HOW THE FREQUENCY EXPONENT OF POLARON TUNNELLING RESPONDS TO A CHANGE
Margin comments for a model amorphous memory oxide

THE QUESTION

A model amorphous memory-oxide film carries its ac loss through polarons that tunnel between pairs of sites. The film is held at T = 300 K and driven at the angular frequency ω = 10⁵ s⁻¹. Its assumed parameters are τ0 = 10⁻¹³ s, α = 4 nm⁻¹, r0 = 0.3 nm and W0 = 0.3 eV. One quantity is then changed while the others stay fixed:

(a) T rises to 400 K.
(b) T falls to 250 K.
(c) T falls to 120 K.
(d) ω rises to 10⁷ s⁻¹, first at 300 K and then at 120 K.
(e) r0 grows to 0.45 nm, or α grows to 6 nm⁻¹.
(f) W0 grows to 0.36 eV.

In which direction does the exponent s = d ln σ/d ln ω move, and how far? Here σ is the real part of the pair conductivity, without any dc part.

THE RESULT TO WHICH THE COMMENTS BELONG

Small polarons, with a hopping barrier W_H that does not depend on distance:

s = 1 − 4/[ln(1/ωτ0) − W_H/kT]   (A)

Overlapping large polarons, with W_H = W0(1 − r0/R):

s = 1 − [8αR + 6W0r0/(RkT)] / [2αR + W0r0/(RkT)]²   at R = R_ω   (B)

R_ω is the pair distance at which ωτ = 1. The exponent (B) tends to 1 as T → 0. It has a minimum at a finite temperature if 2αr0 < (2/3) ln(1/ωτ0), and it has none if 2αr0 lies between this value and ln(1/ωτ0).

Comment 1, at "σ": where the fourth power comes from

Premises: the sites are placed at random, each pair relaxes independently with one time τ, and τ does not depend on the energy difference of the two sites. The relaxation time is

τ = τ0 exp(2αR + W_H/kT),

where the wave-function amplitude decays as exp(−αR), so that the tunnelling rate decays as exp(−2αR).

The number of pairs with separation between R and R + dR is proportional to R² dR. The squared dipole change of a pair gives another R². With all factors that depend on neither R nor ω collected in C,

σ = C ω ∫ R⁴ · ωτ/(1 + ω²τ²) dR.   (1)

Put θ = ln(ωτ). The relaxation factor becomes 1/(2 cosh θ), a peak at θ = 0 with area π/2 on the θ axis. The peak rule takes R⁴ and dθ/dR at the centre of this peak:

σ = (π/2) C ω R_ω⁴ / (d ln τ/dR), taken at R_ω.   (2)

Results (A) and (B) are logarithmic derivatives of (2). Comment 9 compares (B) with the integral (1).

Comment 2, at "8αR + 6W0r0/(RkT)": why 8 and 6

Two factors in (2) move with R_ω: the fourth power and the slope d ln τ/dR. Write

w = W0/kT,  x = 2αR_ω,  y = w r0/R_ω.

For W_H = W0(1 − r0/R) the slope is 2α + w r0/R² = (x + y)/R. Therefore

d ln σ/d ln ω = 1 + [4 + 2y/(x + y)] · d ln R_ω/d ln ω.

The 4 comes from R⁴. The term 2y/(x + y) comes from the slope, whose second part falls as 1/R². The condition ωτ = 1, differentiated, reads (x + y) d ln R_ω = −d ln ω. Inserting this gives

s = 1 − (4x + 6y)/(x + y)²,

which is (B), because 4x = 8αR_ω.

For a fixed barrier the slope is 2α and has no R dependence. Then s = 1 − 4/x with x = ln(1/ωτ0) − W_H/kT, which is (A).

Comment 3, at "R = R_ω": the distance can be eliminated

Formula (B) contains R_ω, which itself moves with T, ω and every parameter. Holding R fixed while T changes would therefore give a wrong response. Define

L = ln(1/ωτ0),  ρ = 2αr0,  D = L − w.

The condition ωτ = 1 becomes x + w(1 − ρ/x) = L, or x − y = D. The definition of y gives xy = wρ. Hence

S ≡ x + y = √(D² + 4wρ),  x = (S + D)/2,

and, since 4x + 6y = 5S − D,

s = 1 − 5/S + D/S².   (3)

Three pure numbers now fix the exponent: L, w and ρ. The premise ρ < L places the root at R_ω > r0, where the barrier is positive.

In the starting state L = 18.42, w = 11.60 and ρ = 2.40. They give R_ω = 1.21 nm and s = 0.645.

Comment 4, at "tends to 1": what happens to the pairs

As T → 0, w grows without bound. The condition ωτ = 1 can be met if the barrier shrinks in step, so R_ω approaches r0. In (3), S/w → 1 and D/w → −1, so 1 − s approaches 6/w = 6kT/W0. The exponent reaches 1 linearly in T.

As T → ∞, w → 0 and s → 1 − 4/L, which is 0.783 at the starting frequency. This limit is the exponent for tunnelling without a barrier.

Comment 5, at "a minimum": the condition and its proof

Let q = ρ/L, p = q(1 − q) and v = (x − ρ)/L. At fixed L the distance R_ω grows with T, because a smaller w in x + w(1 − ρ/x) = L demands a larger x. So v runs from 0 at T = 0 to 1 − q at T = ∞. Eliminating w gives

L(1 − s) = v(4v² − 2qv + 6p)/(v² + p)².

Its derivative with respect to v is h/(v² + p)³, with

h = −4v⁴ + 4qv³ − 6pv² − 4pqv + 6p².

The sign of h decides the matter. Its own derivative is

dh/dv = −16v³ − 12qv(1 − q − v) − 4pq,

which is negative throughout the interval. Thus h falls steadily from 6p² > 0 to 2(1 − q)²(3q − 2). For q < 2/3 it crosses zero once: 1 − s has one maximum and s has one minimum. For 2/3 ≤ q < 1 it has no zero inside the interval, and s falls steadily as T rises.

The temperature of the minimum follows from the zero of h:

kT_min/W0 = v/[L(v + q)(1 − q − v)].

The starting parameters give q = 0.130, T_min = 213 K and s_min = 0.619. The film at 300 K therefore sits on the warm side of its minimum.

Comment 6, at "responds": three slopes

Differentiating (3) gives

∂s/∂L = (S² + 5SD − 2D²)/S⁴,
∂s/∂w = [(5S − 2D)(2ρ − D) − S²]/S⁴,
∂s/∂ρ = 2w(5S − 2D)/S⁴.

In each derivative the other two numbers are held. In the starting state the slopes are 0.0198, −0.0103 and 0.0458. A slope times a change gives a first estimate of the response; formula (3), evaluated again, gives the finite change.

The third slope is positive for every allowed state, because S > |D|. The first is positive for D ≥ 0. It changes sign at D/S = (5 − √33)/4, a negative value, so a sufficiently cold film has the opposite frequency response.

The exponent s from (3) is plotted against temperature for ω = 10⁵ s⁻¹ and ω = 10⁷ s⁻¹, with τ0 = 10⁻¹³ s, α = 4 nm⁻¹, r0 = 0.3 nm and W0 = 0.3 eV held fixed. Each curve passes through a minimum, and the two curves cross. On the cold side of the crossing the higher frequency gives the larger exponent, on the warm side the smaller one.

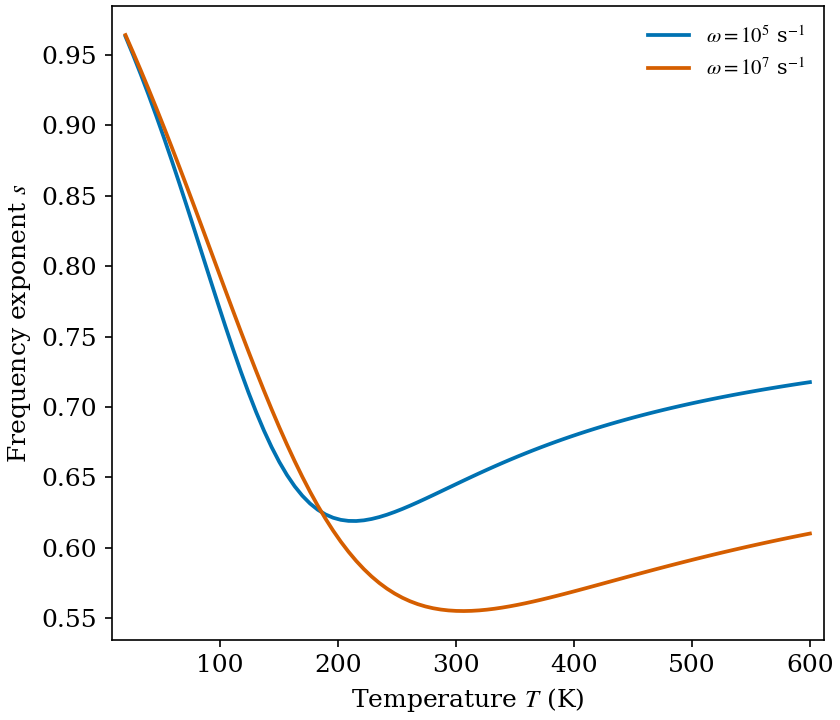

Comment 7, the answers: reasoning first, calculation second

(a) Heating to 400 K.
Reasoning: the film starts above T_min and moves away from it, so s rises. The change of w times its slope gives a rise of 0.030.
Calculation: s = 0.680, a rise of 0.035.

(b) Cooling to 250 K.
Reasoning: the new temperature is still above T_min, so s falls. The slope gives a fall of 0.024.
Calculation: s = 0.626, a fall of 0.019. The finite fall is smaller than the estimate, because the curve flattens towards its minimum.

(c) Cooling to 120 K.
Reasoning: the path crosses T_min, so the starting slope cannot give the sign. A bound can. Since D > −S, formula (3) gives s > 1 − 6/S. At 120 K, S = 19.8, so s exceeds 0.696. This bound lies above the starting exponent, and s must have risen.
Calculation: s = 0.720, a rise of 0.075. Both strong cooling and heating raise the exponent.

(d) Raising ω by a factor of 100.
Reasoning: L falls by 4.61. At 300 K, D stays positive over the whole change, so s falls. The slope gives a fall of 0.091.
Calculation at 300 K: s = 0.555, a fall of 0.090.
Reasoning at 120 K: D/S = -0.536, which lies below (5 − √33)/4 = -0.186. Lowering L makes D/S more negative still, so s rises with frequency.
Calculation at 120 K: s goes from 0.720 to 0.749. The same change of frequency thus moves s in opposite directions at 300 K and at 120 K.

(e) Enlarging r0 to 0.45 nm, with W0 held.
Reasoning: ρ grows and nothing else in (3) changes, so s rises. The slope gives a rise of 0.055.
Calculation: s = 0.690, a rise of 0.045.
Raising α to 6 nm⁻¹ instead multiplies ρ by the same factor and gives the same s. The distances part company: R_ω becomes 1.34 nm when r0 grows and 0.893 nm when α grows, against 1.21 nm at the start. Equal exponents therefore do not imply equal tunnelling distances.

(f) Raising W0 to 0.36 eV.
Reasoning: W0 and T enter (3) through their ratio. Here W0/kT takes the value it has in case (b), so the answer must be the same.
Calculation: s = 0.626, a fall of 0.019.

Comment 8, at "small polarons": the same questions with a fixed barrier

For a fair comparison, freeze the barrier at its starting value, W_H = W0(1 − r0/R_ω) = 0.226 eV. The starting R_ω is then the same in both models. The exponents still differ, because the frozen barrier has no y term:

4/x − (4x + 6y)/(x + y)² = (2xy + 4y²)/[x(x + y)²] > 0.

At equal R_ω the overlapping polaron has the larger s. The starting values are 0.587 for the fixed barrier and 0.645 for the overlapping one.

Reasoning: in (A) the denominator L − W_H/kT grows on heating and shrinks on cooling or when ω rises. So s rises with T and falls with ω. Neither r0 nor α appears once W_H is fixed.

Calculation: heating to 400 K gives s = 0.663; cooling to 250 K gives 0.496; raising ω to 10⁷ s⁻¹ at 300 K gives 0.213.

At 120 K, W_H/kT = 21.8 exceeds L = 18.4. The condition ωτ = 1 then has no solution with R > 0, and (A) gives no exponent. The overlapping polaron keeps a solution there, since its barrier vanishes at r0. Case (c) thus separates the two models by more than a number.

Comment 9, at "(2)": do the signs survive the full integral?

The peak rule replaces a spread of distances by one. To test the predictions without this replacement, differentiate (1) under the integral sign. With θ = x + w(1 − ρ/x) − L, where x = 2αR is now the integration variable,

s_full = 1 − ∫ x⁴ tanh θ / cosh θ dx / ∫ x⁴ / cosh θ dx,  x from ρ upwards.

The lower limit is R = r0. The two exponents, peak rule first and full integral second, are:

Start: 0.645; 0.661
(a) 400 K: 0.680; 0.693
(b) 250 K: 0.626; 0.642
(c) 120 K: 0.720; 0.716
(d) higher ω at 300 K: 0.555; 0.578
(d) higher ω at 120 K: 0.749; 0.744
(e) larger r0 or α: 0.690; 0.700

Case (f) repeats line (b). Every predicted sign is the same in both columns, with the second frequency line compared with case (c). The signs in this model therefore do not come from the peak rule.

SUMMARY OF THE ANSWER

From the starting state, s rises in cases (a), (c) and (e), and falls in cases (b), (f) and the warm part of (d). In the cold part of (d) it rises. To predict a response, find how L, W0/kT and 2αr0 change, locate T_min, and then evaluate (3). The sizes belong to the model film and its assumed parameters.